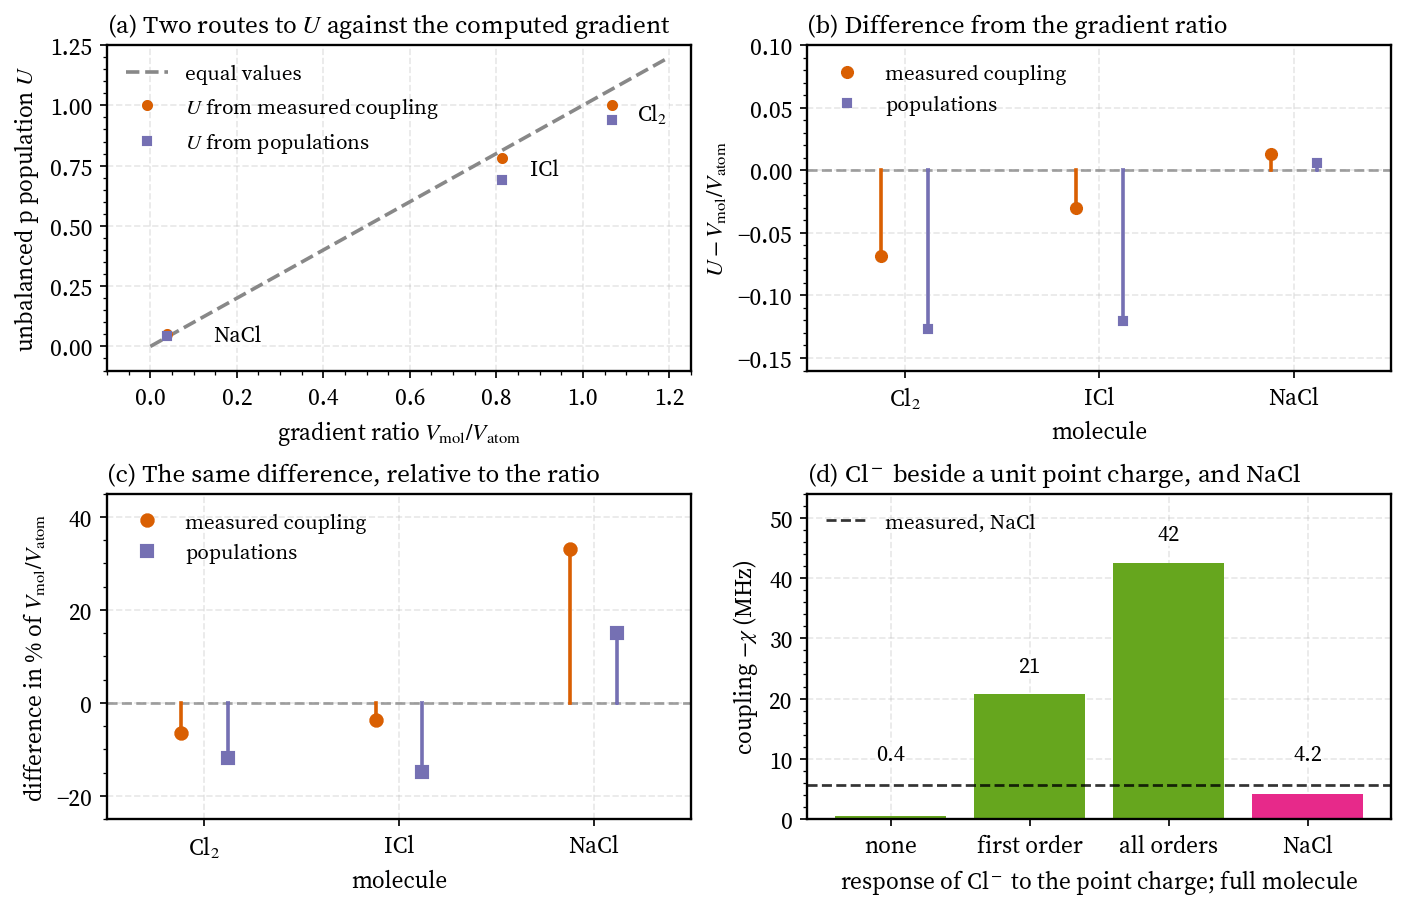

Yes, you can get from a measured ³⁵Cl coupling to a p population, and panel (b) gives the margin. Both markers for a molecule are referred to the same computed gradient ratio, so that ratio cancels when you subtract them. The vertical distance from square to circle is $U_{\rm coupling}-U_{\rm pop}$, in electrons, where $U=(N_x+N_y)/2-N_z$ counts the p electrons missing along the bond.

For ICl, the markers sit near $-0.03$ and $-0.12$, so the spectroscopic $U$ exceeds the Hartree–Fock one by about 0.09. Repeat this for Cl₂ before choosing a tolerance. I'd quote no better than 0.1: the input couplings are rough, and the populations are Löwdin ones, so another partitioning would shift the squares.

NaCl has the closest pair, but I wouldn't convert its coupling into covalency. In (d), take the "first order" bar, which is Cl⁻ beside a bare point charge with no partner orbitals to share electrons with. Using the atomic reference of 110 MHz, it gives a nominal $U=21/110\approx0.19$. Now divide the height of the dashed line by 110 MHz: the real molecule gives far less. Polarization alone can therefore produce more than the whole signal, so agreement in $U$ doesn't identify sharing as its source.